Worked problem: the amorphous-to-polycrystalline transition with disilane

Problem

A silicon CVD process at T₀ = 850 K and precursor partial pressure p₀ = 25 Pa is switched from silane to disilane. Use a burial model: an adatom diffuses for the time τ = h/R in which a monolayer of thickness h grows at rate R, and is then frozen in place. Define its diffusion length as L = √(Dτ). The film is polycrystalline if L ≥ L*, and amorphous otherwise. At temperature T and partial pressure p, the surface diffusivity and growth rate are

D = D₀ exp(−E_D/kT),
R = A pᵐ exp(−E_R/kT),

with Boltzmann's constant k = 8.617 × 10⁻⁵ eV/K.

The following parameters are assumed and held constant, so the results describe the model:

• Both gases: h = 0.15 nm, L* = 1 nm, D₀ = 10 cm²/s, E_D = 2.5 eV, E_R = 1.5 eV, m = 0.5.
• Growth rate at T₀ and p₀: R₁ = 6 nm/min for silane, R₂ = 30 nm/min for disilane.

(a) Derive the transition temperature T* and its pressure dependence.
(b) Find T* for each gas at p₀ and classify the films grown at T₀.
(c) Find the highest disilane pressure and growth rate that give a polycrystalline film at T₀.

Solution

(a) Inserting both rate laws into L² = Dh/R gives

L² = [hD₀/(A pᵐ)] exp[−(E_D − E_R)/kT].

Divide by L*² and take the logarithm. The condition L ≥ L* becomes

(E_D − E_R)/kT ≤ Λ, where Λ = ln[hD₀/(L*² A pᵐ)].

For E_D > E_R, heating speeds diffusion more than burial. If also Λ > 0, the film is polycrystalline at and above

T* = (E_D − E_R)/(kΛ).

If Λ ≤ 0 instead, the positive left side exceeds Λ at every temperature, and the film is amorphous.

Since dΛ/d(ln p) = −m,

dT*/d(ln p) = mT*/Λ.

For m > 0, T* therefore rises with pressure.

(b) For silane, R₁ = 0.100 nm/s, so

A p₀ᵐ = R₁ exp(E_R/kT₀) = 7.83 × 10⁷ nm/s.

With D₀ = 1.00 × 10¹⁵ nm²/s, the units inside the logarithm cancel:

Λ₁ = ln[(0.15 nm × 1.00 × 10¹⁵ nm²/s)/((1 nm)² × 7.83 × 10⁷ nm/s)] = 14.466,

T₁* = 1 eV/(8.617 × 10⁻⁵ eV/K × 14.466) = 802.2 K.

With E_R and m shared, disilane's prefactor A is larger by R₂/R₁ = 5.0. Hence

Λ₂ = Λ₁ − ln(R₂/R₁) = 12.856,

T₂* = (E_D − E_R)/(kΛ₂) = 902.6 K.

The faster growth raises the transition by 100.4 K. Because T₁* < T₀ < T₂*, the silane film is polycrystalline and the disilane film amorphous.

The diffusion lengths confirm this. At T₀, D = 1.50 nm²/s. Silane allows τ = 1.50 s, giving L = 1.50 nm, above L*. Disilane allows τ = 0.300 s, giving L = 0.672 nm, below L*.

(c) Setting L = L* at T₀ gives the highest polycrystalline growth rate:

R_c = hD/L*² = 0.15 nm × 1.50 nm²/s/(1 nm)² = 0.226 nm/s,

or 13.5 nm/min. At fixed temperature R is proportional to pᵐ, so the disilane pressure must not exceed

p_c = p₀(R_c/R₂)^(1/m) = 5.09 Pa.

R_c contains neither A nor p. With h, D and L* common to both gases, disilane reaches the same limiting polycrystalline growth rate as silane, at a lower pressure.

The transition temperature rises with pressure for both gases, but the disilane curve lies higher and reaches T₀ already at p_c = 5.09 Pa, against 127 Pa for silane. The curves show T* = (E_D − E_R)/(kΛ) with E_D − E_R = 1.0 eV, m = 0.5 and each gas's prefactor A held fixed; a film is polycrystalline on or above its curve and amorphous below it. The process point (p₀, T₀) lies between the two curves, which is why switching to disilane makes the film amorphous.

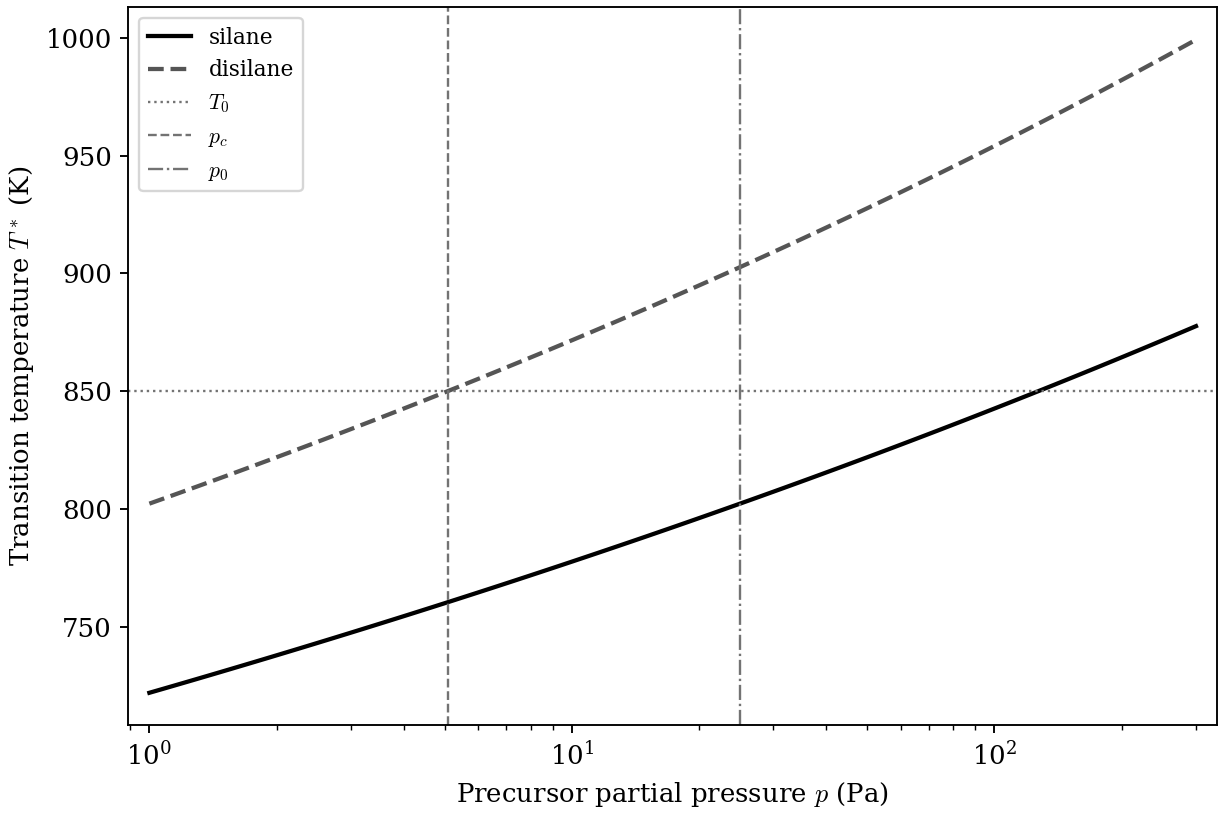

